# Galvanostatic depolarisation in a PEG–Cl–SPS copper bath

## Problem

A flat cathode is plated at a constant current density $i$ = 10 mA/cm² and $T$ = 298 K. The bath contains polyethylene glycol (PEG), chloride and bis(3-sulfopropyl) disulfide (SPS), the last at $c$ = 0.05 mol/m³. Use this model:

- At $t=0$ a PEG–Cl suppressor layer covers the surface. The accelerator, SPS, displaces it irreversibly at a rate $kc$ per unit of suppressed area and is not consumed. The electrode area and $c$ are constant.
- Suppressed and accelerated areas share one overpotential $\eta$. Each obeys a cathodic Tafel law with the same transfer coefficient $\alpha$; the reverse reaction is omitted.
- All current deposits copper, the surface concentration of cupric ions equals the bulk value, and $\eta$ excludes the ohmic drop.

The assumed parameters are $\alpha$ = 0.5, $k$ = 0.2 m³/(mol s), and Tafel prefactors $i_s$ = 0.02 mA/cm² (suppressed) and $i_a$ = 1 mA/cm² (accelerated). All results belong to this model.

Find (a) the overpotential transient, (b) the full depolarisation, and (c) the coverage and time at which half of it is reached.

## Solution

Cathodic currents count as positive. The overpotential is the electrode potential minus its equilibrium value, so $\eta=-|\eta|$ during plating.

**(a) Transient.** The accelerated area fraction $\theta$ obeys $d\theta/dt=kc(1-\theta)$ with $\theta(0)=0$. Separating variables gives

$$\theta(t)=1-e^{-t/\tau},$$

with $\tau=1/(kc)$ = 100 s.

The two areas act in parallel, so their currents add:

$$i=\left[i_s(1-\theta)+i_a\theta\right]e^{|\eta|/b},\qquad b=\frac{RT}{\alpha F}.$$

Here $R$ is the gas constant, $F$ is the Faraday constant and $b$ = 51.4 mV. Solving at fixed $i$,

$$|\eta|(t)=\frac{RT}{\alpha F}\ln\frac{i}{i_s+(i_a-i_s)\theta(t)}.$$

Because $i>i_a>i_s$, this expression stays positive and falls as accelerator accumulates:

| $t$ (s) | $\theta$ | Overpotential magnitude (mV) |
|---|---|---|
| 0 | 0 | 319 |
| 10 | 0.0952 | 230 |
| 30 | 0.259 | 185 |
| 100 | 0.632 | 141 |
| $\infty$ | 1 | 118 |

**(b) Full depolarisation.** Define the depolarisation as $\Delta(t)=|\eta|(0)-|\eta|(t)$, and let $r=i_a/i_s$ = 50. Subtracting the logarithms cancels the applied current density:

$$\Delta(t)=b\ln\left[1+(r-1)\theta(t)\right].$$

As $\theta\to1$,

$$\Delta_\infty=\frac{RT}{\alpha F}\ln\frac{i_a}{i_s}.$$

Thus $\Delta_\infty$ = 51.4 mV × 3.91 = **201 mV**, a shift of the electrode potential in the positive direction.

**(c) Halfway point.** Setting $\Delta=\Delta_\infty/2$ requires $1+(r-1)\theta=\sqrt r$. Since $r-1=(\sqrt r-1)(\sqrt r+1)$,

$$\theta_{1/2}=\frac{1}{1+\sqrt r},\qquad t_{1/2}=-\tau\ln(1-\theta_{1/2})=\tau\ln\left(1+\frac{1}{\sqrt r}\right).$$

The coverage is $\theta_{1/2}$ = **0.124**, reached at $t_{1/2}$ = 100 s × 0.132 = **13.2 s**.

At that moment the accelerated area carries a fraction

$$\frac{i_a\theta_{1/2}}{i_s+(i_a-i_s)\theta_{1/2}}=\frac{\sqrt r}{1+\sqrt r}$$

of the current: 87.6 % of the copper deposits on 12.4 % of the surface.

The coverage itself reaches one half at $\tau\ln2$ = 69.3 s. Reading the potential transient as proportional to coverage would identify this time with $t_{1/2}$ and so overestimate $k$ by a factor of 5.24.

The two halfway times of part (c) can be compared by plotting the relative depolarisation $\Delta/\Delta_\infty$ and the coverage $\theta$ against time, for $r$ = 50 and $\tau$ = 100 s. The depolarisation rises steeply and passes one half at 13.2 s, whereas the coverage gets there only at 69.3 s. The potential runs ahead of the coverage because even a small accelerated area carries most of the current.

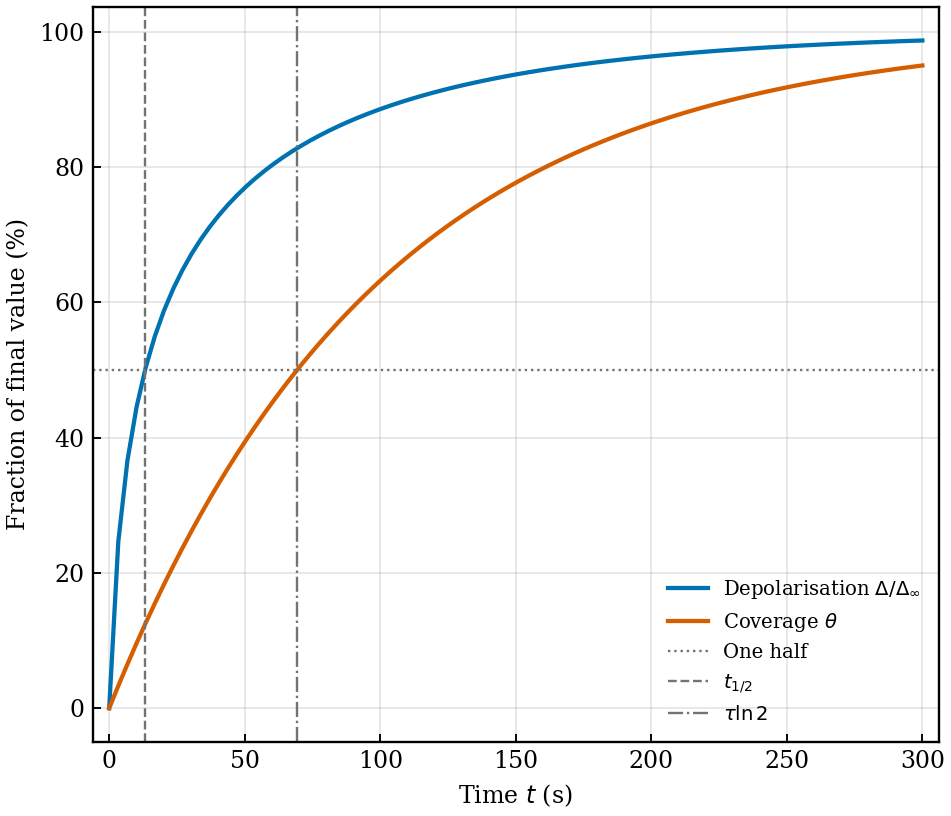

